# How a laser-melted layer responds to changed conditions

## Model and reference case

A solid fills $x>0$ at a uniform preheat temperature $T_0$ below its melting temperature $T_m$. From $t=0$ the laser is represented by holding the surface at $T_1>T_m$, and liquid occupies $0<x<s(t)$. The premises are:

- Heat flows by conduction along $x$, and the planar front stays at $T_m$.
- Both phases have the same density $\rho$, so the melt is at rest, and the same specific heat $c$.
- The values of $\rho$, $c$, the latent heat per unit mass $L$ and the conductivities $K_l$ (liquid) and $K_s$ (solid) are constant.

Write $D_l=K_l/(\rho c)$, $D_s=K_s/(\rho c)$, $\Delta_l=T_1-T_m$ and $\Delta_s=T_m-T_0$. The results hold under these premises while the surface is kept at $T_1$.

The reference case stands for silicon preheated to 1000 K with its surface at 1900 K. Its material parameters are assumed round values, so all numerical results belong to the model: $T_m$ = 1700 K, $\rho$ = 2500 kg/m³, $c$ = 1000 J/(kg K), $L$ = 1800 kJ/kg, $K_l$ = 50 W/(m K) and $K_s$ = 25 W/(m K). Depths are quoted at $t$ = 100 ns.

## Step 1: the front law

**Predict.** If the heating lasts four times as long, how much deeper is the melt?

The premises contain no fixed length, so the depth scales with the diffusion length and doubles:

$$s=2b\sqrt{D_l t}.$$

Here $b$ is a constant to be found. With $n=\sqrt{D_l/D_s}$ and $z=nb$, the profiles

$$T_l=T_1-\Delta_l\frac{\operatorname{erf}\left(x/2\sqrt{D_l t}\right)}{\operatorname{erf}b},\qquad T_s=T_0+\Delta_s\frac{\operatorname{erfc}\left(x/2\sqrt{D_s t}\right)}{\operatorname{erfc}z}$$

solve $\partial_tT=D\,\partial_x^2T$ in their phases. They give $T_1$ at the surface, $T_m$ at the front and $T_0$ far inside. Energy conservation at the front requires

$$-K_l\,\partial_xT_l+K_s\,\partial_xT_s=\rho L\,\frac{ds}{dt}.$$

Inserting the profiles and multiplying by $\sqrt{\pi t}$ gives the condition of the Neumann solution:

$$\underbrace{\frac{K_l\Delta_l\,e^{-b^2}}{\sqrt{D_l}\,\operatorname{erf}b}}_{A}-\underbrace{\frac{K_s\Delta_s\,e^{-n^2b^2}}{\sqrt{D_s}\,\operatorname{erfc}(nb)}}_{B}=\underbrace{\sqrt{\pi}\,\rho L\,b\sqrt{D_l}}_{C}.\tag{1}$$

The term $A$ measures the heat supplied through the liquid, $B$ the heat conducted onward into the solid, and $C$ the heat spent on melting.

## Step 2: a rule for the sign

**Predict.** For a deeper trial front at the same time, which terms rise and which fall?

The term $C$ is proportional to $b$. The logarithmic slopes of the other two are

$$p=-\frac{d\ln A}{d\ln b}=2b^2+\frac{2b\,e^{-b^2}}{\sqrt\pi\,\operatorname{erf}b},\qquad q=\frac{d\ln B}{d\ln z}=\frac{2z\,e^{-z^2}}{\sqrt\pi\,\operatorname{erfc}z}-2z^2.$$

To bound them, change variables in the integrals that define the error functions:

$$\frac{e^{b^2}\operatorname{erf}b}{b}=\frac{2}{\sqrt\pi}\int_0^1e^{b^2(1-u^2)}\,du,$$

$$e^{z^2}\operatorname{erfc}z=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2zu}\,du=\frac{2}{\sqrt\pi\,z}\int_0^\infty e^{-v^2/z^2-2v}\,dv.$$

The first integral rises with $b$, so $bA$ falls and $p>1$. The second falls with $z$, so $q>0$. The third rises with $z$, so $B/z$ falls and $q<1$.

Thus $A-B-C$ falls monotonically from $+\infty$ to $-\infty$, and Eq. (1) has one positive root. **A change that raises $A-B-C$ at fixed $s$ and $t$ deepens the melt.**

In the reference case the root is $b$ = 0.156, giving $s$ = 440 nm, $p$ = 1.03 and $q$ = 0.216. Of the heat reaching the front, the share $f=B/A$ = 0.557 passes into the solid, and the share $1-f$ melts material.

## Step 3: a rule for the size

Hold $t$, $\rho$ and $c$ fixed. Since $b=s/(2\sqrt{D_lt})$, $z=s/(2\sqrt{D_st})$ and $K/\sqrt D=\sqrt{K\rho c}$, small changes obey

$$d\ln A=d\ln\Delta_l+\tfrac12(1+p)\,d\ln K_l-p\,d\ln s,$$

$$d\ln B=d\ln\Delta_s+\tfrac12(1-q)\,d\ln K_s+q\,d\ln s,$$

$$d\ln C=d\ln L+d\ln s.$$

Equation (1) demands $d\ln A=f\,d\ln B+(1-f)\,d\ln C$. Collecting terms gives

$$M\,d\ln s=d\ln\Delta_l-f\,d\ln\Delta_s-(1-f)\,d\ln L+\frac{1+p}{2}\,d\ln K_l-\frac{f(1-q)}{2}\,d\ln K_s,\tag{2}$$

where $M=p+fq+1-f$, equal to 1.60 in the reference case. Each parameter $X$ therefore has a response exponent $\sigma=\partial\ln s/\partial\ln X$, its coefficient in Eq. (2) divided by $M$. Freezing $\sigma$ at its reference value predicts, for a finite change from $X$ to $X'$,

$$s'/s\approx(X'/X)^\sigma.\tag{3}$$

## Step 4: reason through the changes

### A hotter surface

**Predict.** Raising $T_1$ by 50 K increases $\Delta_l$ by 25%. Does the depth grow by as much?

The supply $A$ rises, so the melt deepens. With $p$ close to 1, the supply varies nearly as $\Delta_l/s$. Balanced against a constant demand, this would give $s\propto\Delta_l$; against a demand proportional to $s$, it would give $s\propto\sqrt{\Delta_l}$. The demand $B+C$ has the slope $fq+1-f$, between these cases. Expect a gain between 12% and 25%.

### A warmer substrate

**Predict.** Is raising $T_0$ by the same 50 K equally effective?

The loss $B$ falls, so the melt again deepens. However, $\Delta_s$ drops by just 7.1%, and it acts on the share $f$ of the heat. Expect a smaller gain. By Eq. (2), the ratio of the responses per kelvin is

$$\frac{\partial s/\partial T_1}{\partial s/\partial T_0}=\frac{\Delta_s}{f\Delta_l},$$

which is 6.28 in the reference case.

### Half the latent heat

**Predict.** Does halving $L$ double the depth?

The cost $C$ falls, so the melt deepens, but the solid still has to be heated and the thicker liquid delivers less. Because $p>1$, we have $M>2(1-f)$, and the exponent $-(1-f)/M$ is smaller than $1/2$ in magnitude. The depth grows by a factor below $\sqrt2$.

### Higher conductivities

**Predict.** Rank three changes by the depth they produce: doubling both conductivities, doubling $K_s$ alone, and doubling $K_l$ alone.

Doubling both leaves $n$ unchanged and multiplies every term of Eq. (1) by $\sqrt2$ at fixed $b$. The root stays the same, and $s$ grows by $\sqrt2$ through $D_l$.

Doubling $K_s$ alone raises $B$ at fixed $s$, because $q<1$. The melt becomes shallower.

Doubling $K_l$ alone amounts to doubling both and then halving $K_s$, so the factor exceeds $\sqrt2$. It stays below 2, because $M>p>1$ makes the exponent $(1+p)/(2M)$ less than 1.

## Step 5: check by calculation

Each row changes the reference case as stated. The last two columns come from solving Eq. (1) again.

| Change | $X$ | $\sigma$ | Depth change from Eq. (3) | Depth change from Eq. (1) | New depth (nm) |
|---|---|---|---|---|---|
| $T_1$ up by 50 K | $\Delta_l$ | 0.627 | +15.0% | +14.8% | 505 |
| $T_0$ up by 50 K | $\Delta_s$ | −0.349 | +2.6% | +2.5% | 451 |
| $L$ halved | $L$ | −0.278 | +21.2% | +18.2% | 520 |
| $K_l$ doubled | $K_l$ | 0.637 | +55.5% | +53.2% | 675 |
| $K_s$ doubled | $K_s$ | −0.137 | -9.0% | -10.6% | 394 |
| Both doubled | common factor | 1/2 | +41.4% | +41.4% | 623 |

Every sign and bound from Step 4 is confirmed. The largest relative difference between a predicted and a recalculated depth is 2.6%. It arises because Eq. (3) freezes $p$, $q$ and $f$, which vary during a finite change.

## Step 6: doubling the depth

**Predict.** Can preheating alone double the depth at the same time $t$?

The depth rises monotonically with $T_0$, but preheating can do no more than remove $B$. As $T_0\to T_m$, Eq. (1) becomes

$$\sqrt\pi\,b\,e^{b^2}\operatorname{erf}b=\frac{c\,\Delta_l}{L}.$$

Its root is $b$ = 0.232, giving 1.49 times the reference depth. With the surface kept at 1900 K, no preheat below $T_m$ doubles the reference depth.

A hotter surface can do so. Equation (1) is linear in $\Delta_l$, so insert twice the reference $b$ and solve for $\Delta_l$. With the preheat kept at 1000 K, the depth reaches 880 nm for a surface temperature of 2359 K.

The lowest curve, for $T_1$ = 1900 K, rises with preheat but ends at 655 nm as $T_0\to T_m$, well short of twice the reference depth. Each curve gives the depth from Eq. (1) against $T_0$ for one surface temperature, at $t$ = 100 ns and with the reference material parameters. A surface hotter by 50 K still falls short at every preheat, while the curve for 2359 K crosses the doubled depth at the reference preheat of 1000 K.

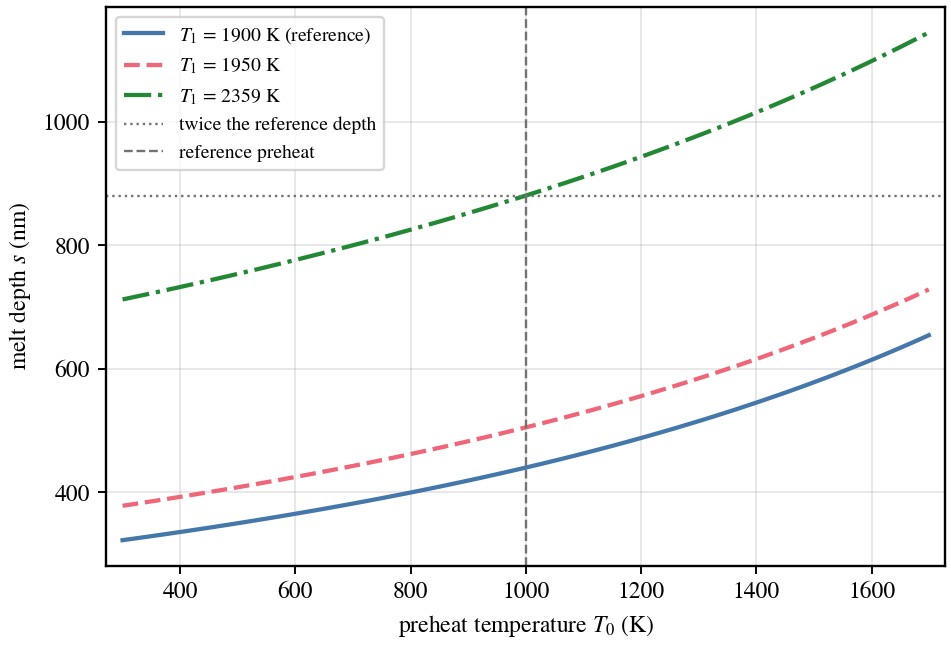

